# Why does an isothermal laser plasma give an ion spectrum with $\sqrt{E}$ in the exponent?

**Question.** A 1064 nm Nd:YAG laser strikes a flat tin target, and I want the energy distribution of the ions that fly off toward the collector. I model the plasma as a half-space of initial ion density $n_0$ that expands into vacuum at constant electron temperature $T_e$. For the ions in the rarefaction, per unit target area, I have the formula

$$\frac{dN}{dE}=\frac{n_0c_st}{\sqrt{2EE_0}}\,\exp\!\left(-\sqrt{\frac{2E}{E_0}}\right),\qquad E_0=Zk T_e,\quad c_s=\sqrt{\frac{E_0}{M}} .$$

I would have guessed a Boltzmann factor $e^{-E/E_0}$. Where does the square root come from? Can the formula be reached in two different ways, and what does each one assume?

---

**Answer.** The number of ions falls exponentially with *velocity*, and $v\propto\sqrt E$. The first derivation below finds the density profile in space and converts it to energy. The second follows individual ions and counts them by their starting depth, without using a spatial profile.

## Setup and conventions

The $x$ axis is normal to the target and points into the vacuum. At $t=0$ the plasma fills $x<0$ with cold ions at rest, of mass $M$ and charge $Ze$. The ion density is $n(x,t)$, the ion velocity is $v(x,t)$, and $E=Mv^2/2$ is the kinetic energy of one ion. $N$ counts ions per unit target area.

Electron inertia is neglected, so the electric force on the electrons balances their pressure gradient. With field $\mathcal E$ and electron density $n_e$,

$$-e\,n_e\mathcal E-kT_e\frac{\partial n_e}{\partial x}=0 .$$

Quasineutrality sets $n_e=Zn$, and $Z$ is constant. Therefore

$$e\mathcal E=-kT_e\frac{\partial \ln n}{\partial x},$$

and an ion obeys

$$M\frac{dv}{dt}=Ze\mathcal E=-E_0\frac{\partial\ln n}{\partial x}
\quad\Longrightarrow\quad
\frac{dv}{dt}=-c_s^2\,\frac{\partial\ln n}{\partial x}. \tag{1}$$

For $t>0$ the density and velocity are taken to be continuous in the plasma, with the density going continuously to zero toward the vacuum.

## Derivation 1: characteristics and the density profile

Let $\lambda=\ln(n/n_0)$. Ion conservation and equation (1), written at fixed position, are

$$\lambda_t+v\lambda_x+v_x=0,\qquad v_t+vv_x+c_s^2\lambda_x=0 ,$$

where subscripts $t$ and $x$ denote partial derivatives. Multiply the first equation by $\pm c_s$ and add it to the second:

$$\left[\frac{\partial}{\partial t}+(v\pm c_s)\frac{\partial}{\partial x}\right](v\pm c_s\lambda)=0. \tag{2}$$

So $v+c_s\lambda$ is constant along curves with $dx/dt=v+c_s$, and $v-c_s\lambda$ is constant along curves with $dx/dt=v-c_s$.

**The plus curves.** Those that come from the undisturbed plasma carry its value, $v+c_s\lambda=0$. Hence

$$n=n_0e^{-v/c_s}. \tag{3}$$

**The minus curves.** With (3), the conserved quantity on them is $v-c_s\lambda=2v$. So $v$ is constant along each minus curve, and the curve is a straight line of slope $v-c_s$. Trace such a line back to $t=0$. If it started at some $x<0$, it would carry $v=0$. There is no plasma at $x>0$ from which it could start. Lines with $v>0$ therefore start at the initial edge $x=0$, which gives

$$\frac xt=v-c_s\quad\Longrightarrow\quad v=c_s+\frac xt,\qquad
n=n_0\exp\!\left(-1-\frac{x}{c_st}\right),\qquad x>-c_st. \tag{4}$$

**Consistency of the first step.** In the flow (4), a plus curve obeys $dx/dt=x/t+2c_s$. Its solutions are

$$x=t\left[2c_s\ln\frac{t}{t_1}-c_s\right],$$

which at $t=t_1>0$ sit on the boundary $x=-c_st_1$ of the undisturbed plasma. Through every point of the rarefaction passes one such curve, so (3) holds throughout it.

**From space to energy.** At fixed $t$, equation (4) gives $dx=t\,dv$. The ions in $dx$ number

$$dN=n\,dx=n_0t\,e^{-v/c_s}\,dv,\qquad v>0. \tag{5}$$

Since $dE=Mv\,dv$ and $Mv=\sqrt{2ME}$,

$$\frac{dN}{dE}=\frac{n_0t}{\sqrt{2ME}}\,e^{-v/c_s}.$$

Finally $M=E_0/c_s^2$ gives $\sqrt{2ME}=\sqrt{2EE_0}/c_s$, and $v/c_s=\sqrt{2E/E_0}$. The result is

$$\boxed{\frac{dN}{dE}=\frac{n_0c_st}{\sqrt{2EE_0}}\exp\!\left(-\sqrt{\frac{2E}{E_0}}\right)}$$

## Derivation 2: follow each ion from its starting depth

Label an ion by its initial depth $b>0$, so that its position is $x(b,t)$ with $x(b,0)=-b$. Ions do not overtake one another, so $\partial x/\partial b<0$ at all times. The $n_0\,db$ ions of a thin layer then occupy the length $|\partial x/\partial b|\,db$, and

$$n=\frac{n_0}{|\partial x/\partial b|}.$$

**An equation for the trajectories.** Write $x_b=\partial x/\partial b$, and likewise for the other derivatives. At fixed time $\partial/\partial x=(1/x_b)\,\partial/\partial b$, so

$$\frac{\partial\ln n}{\partial x}=-\frac{1}{x_b}\frac{\partial\ln|x_b|}{\partial b}=-\frac{x_{bb}}{x_b^2}.$$

Equation (1) becomes

$$x_{tt}=c_s^2\,\frac{x_{bb}}{x_b^2}. \tag{6}$$

**Scaling.** Multiply $x$, $b$ and $t$ by one common factor. Equation (6) and the initial state are unchanged, so a unique solution must have the form

$$x=c_st\,X(s),\qquad s=\frac{b}{c_st}.$$

With primes for $d/ds$, the derivatives are

$$x_b=X',\qquad x_{bb}=\frac{X''}{c_st},\qquad x_t=c_s(X-sX'),\qquad x_{tt}=\frac{c_s}{t}s^2X''.$$

Insert them in (6):

$$X''\left(s^2-\frac{1}{X'^2}\right)=0. \tag{7}$$

Each stretch of the solution thus has either $X''=0$ or, because $X'<0$, $X'=-1/s$.

**Choosing the branches.** Deep in the target the ions are still at rest, so $X=-s$ and $X'=-1$. Continuous density means continuous $X'$, so this branch can meet $X'=-1/s$ at $s=1$ and nowhere else. A straight branch that reached $s=0$ would have finite $|X'|$ there, hence finite density at the vacuum edge, which the vacuum condition excludes. Nor can a straight branch that leaves the logarithmic one at some $s$ rejoin it at another $s$, since its slope is fixed. So $X'=-1/s$ throughout $0<s<1$. Integrating with $X(1)=-1$ gives

$$X=-1-\ln s,$$

and the ion velocity is

$$v=x_t=c_s(X-sX')=-c_s\ln s=c_s\ln\frac{c_st}{b}. \tag{8}$$

An ion at depth $b$ waits until $t=b/c_s$. From then on its acceleration is $c_s/t$, the same for all ions in the rarefaction at that moment.

**Counting.** By (8), the faster ions are those that started nearer the surface. The ions with velocity above $v$ are those with initial depth less than $c_st\,e^{-v/c_s}$. Before the expansion this layer held

$$N_>(v)=n_0c_st\,e^{-v/c_s}$$

ions per unit area. In terms of energy,

$$N_>(E)=n_0c_st\,\exp\!\left(-\sqrt{\frac{2E}{E_0}}\right). \tag{9}$$

The spectrum is $dN/dE=-dN_>/dE$, where $dN$ on the left is the number of ions in the interval $dE$. Because

$$\frac{d}{dE}\sqrt{\frac{2E}{E_0}}=\frac{1}{\sqrt{2EE_0}},$$

this is the boxed formula again.

The logarithm in (8) answers the question about the square root. To gain one more $c_s$ of velocity, an ion must start at a depth smaller by a factor $e$. The count is therefore exponential in $v$, and $v=c_s\sqrt{2E/E_0}$.

The spectrum $dN/dE$, in units of $n_0c_st/E_0$, is plotted against $E/E_0$ on logarithmic axes, together with a Boltzmann spectrum $e^{-E/E_0}$ for the same total number of ions. The rarefaction spectrum lies above the Boltzmann one at both low and high energies and below it in between. At the high-energy end it falls much more slowly, because its exponent grows only as $\sqrt E$.

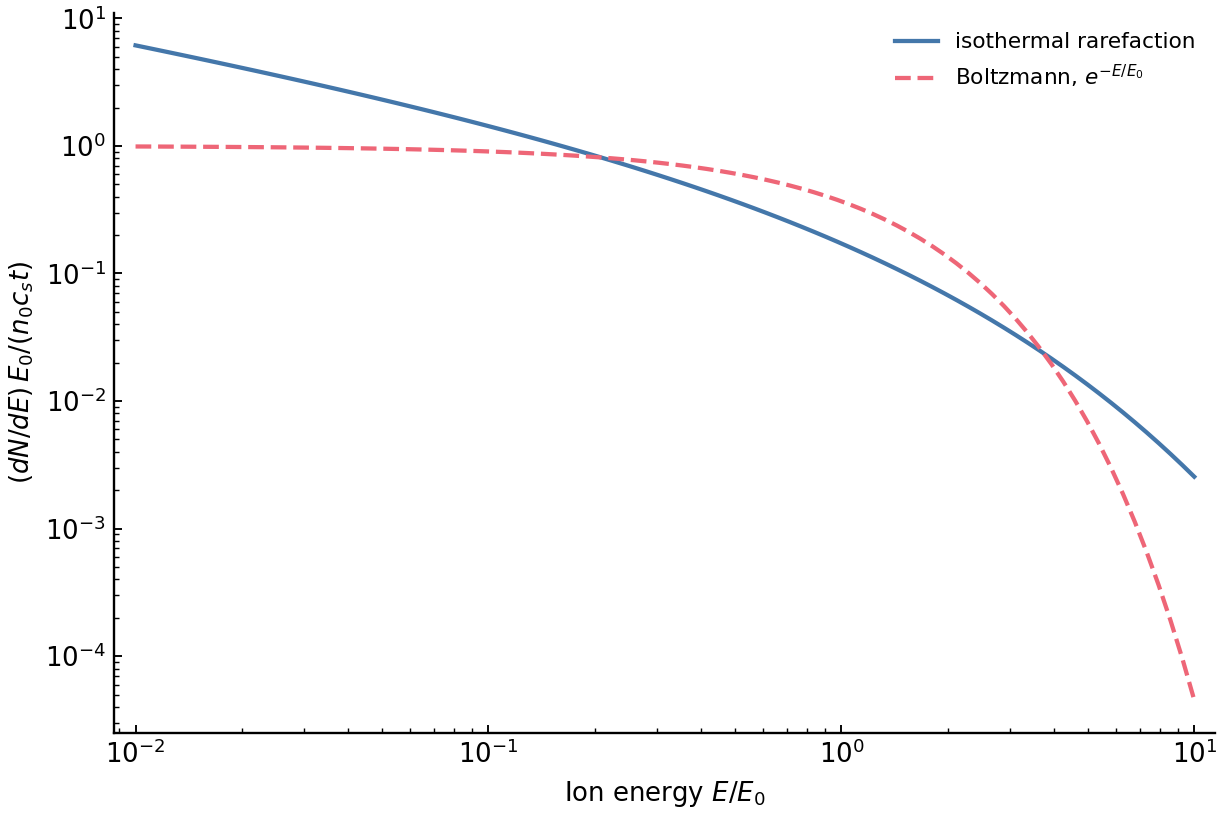

## Three checks from conservation laws

- **Number.** Integrating (5) over $v>0$ gives $n_0c_st$. This is the initial content of the layer $-c_st<x<0$, which the rarefaction has consumed.
- **Momentum.** Weighting (5) with $Mv$ gives $n_0E_0t=(Zn_0kT_e)\,t$. This is the initial electron pressure times the elapsed time, as it must be when the undisturbed plasma pushes on one side and vacuum lies on the other.
- **Energy.** Weighting (5) with $Mv^2/2$ gives $n_0c_st\,E_0$, so the mean ion energy in the rarefaction is $E_0$. The median follows from (9) and is lower, at 0.240 $E_0$.

## Numbers for a model tin plasma

Take $M=$ 118.71 amu and $t=$ 1 ns, with an assumed $kT_e=$ 30 eV and an assumed charge $Z=$ 10. Assume further that the initial electron density $Zn_0$ equals the critical density at 1064 nm, where the electron plasma frequency equals the laser frequency $\omega$:

$$Zn_0=\frac{\varepsilon_0m_e\omega^2}{e^2}.$$

The results below belong to this model:

- $n_0=$ 9.85 × 10¹⁹ cm⁻³
- $E_0=$ 300 eV
- $c_s=$ 15.6 km/s
- rarefied depth $c_st=$ 15.6 µm
- ions in the rarefaction, $n_0c_st=$ 1.54 × 10¹⁷ cm⁻²

| $E$ (eV) | fraction of rarefaction ions above $E$ | $dN/dE$ (cm⁻² eV⁻¹) | $c_st/\lambda_D$ at that energy |
|---|---|---|---|
| 1000 | 0.0756 | 1.50 × 10¹³ | 3310 |
| 3000 | 0.0114 | 1.31 × 10¹² | 1290 |
| 10000 | 2.84 × 10⁻⁴ | 1.79 × 10¹⁰ | 203 |

The last column tests quasineutrality, as explained next.

## What the derivations assume

**Shared premises.** Both routes start from equation (1), so they share its physics:

1. *Planar flow into vacuum.* Nothing varies along the target surface, and the ions meet no background gas.
2. *Cold, collisionless ions of one charge state.* Ion pressure is left out, and $Z$ stays fixed.
3. *A deep enough plasma.* Its thickness exceeds $c_st$, so the rarefaction has not reached the rear.
4. *Constant $T_e$ in space and time.* The electrons do work on the ions at the rate $n_0c_sE_0$ per unit area, which follows from the energy check. For an ideal electron gas at constant temperature, heat must enter at that same rate. In the model above this is 7.39 × 10⁹ W/cm².
5. *Quasineutrality.* This is taken to mean that the local Debye length $\lambda_D=\sqrt{\varepsilon_0kT_e/(e^2Zn)}$ is short compared with the density scale length, which by (4) is $c_st$.

Premise 5 limits the energy range. With (3), and with $\lambda_{D0}$ the Debye length at density $n_0$,

$$\frac{c_st}{\lambda_D}=\frac{c_st}{\lambda_{D0}}\,e^{-v/(2c_s)} .$$

This ratio falls to 1 at

$$E_q=2E_0\ln^2\!\left(\frac{c_st}{\lambda_{D0}}\right),$$

which is 5.30 × 10⁴ eV in the model. The formula is to be used at energies where the ratio is still large. In all three rows of the table it exceeds 10.

**Derivation 1 in particular** uses a single-valued, continuous fluid velocity, so that the characteristic form (2) applies. It does not presuppose scaling: the dependence on $x/t$ emerges from the straight lines through the initial edge. The sharp edge at $t=0$ is essential there, since it makes all those lines start at one point.

**Derivation 2 in particular** uses the order of the ions, so that depth can serve as a label, and the uniqueness of the solution, so that the scaling symmetry of the problem passes to the solution. The sharp edge enters through this symmetry: an initial density ramp of finite width would introduce a length, and $X$ could then depend on more than $s$. In return, the route gives the integrated spectrum (9) directly and tells which initial layer supplies the ions of each energy.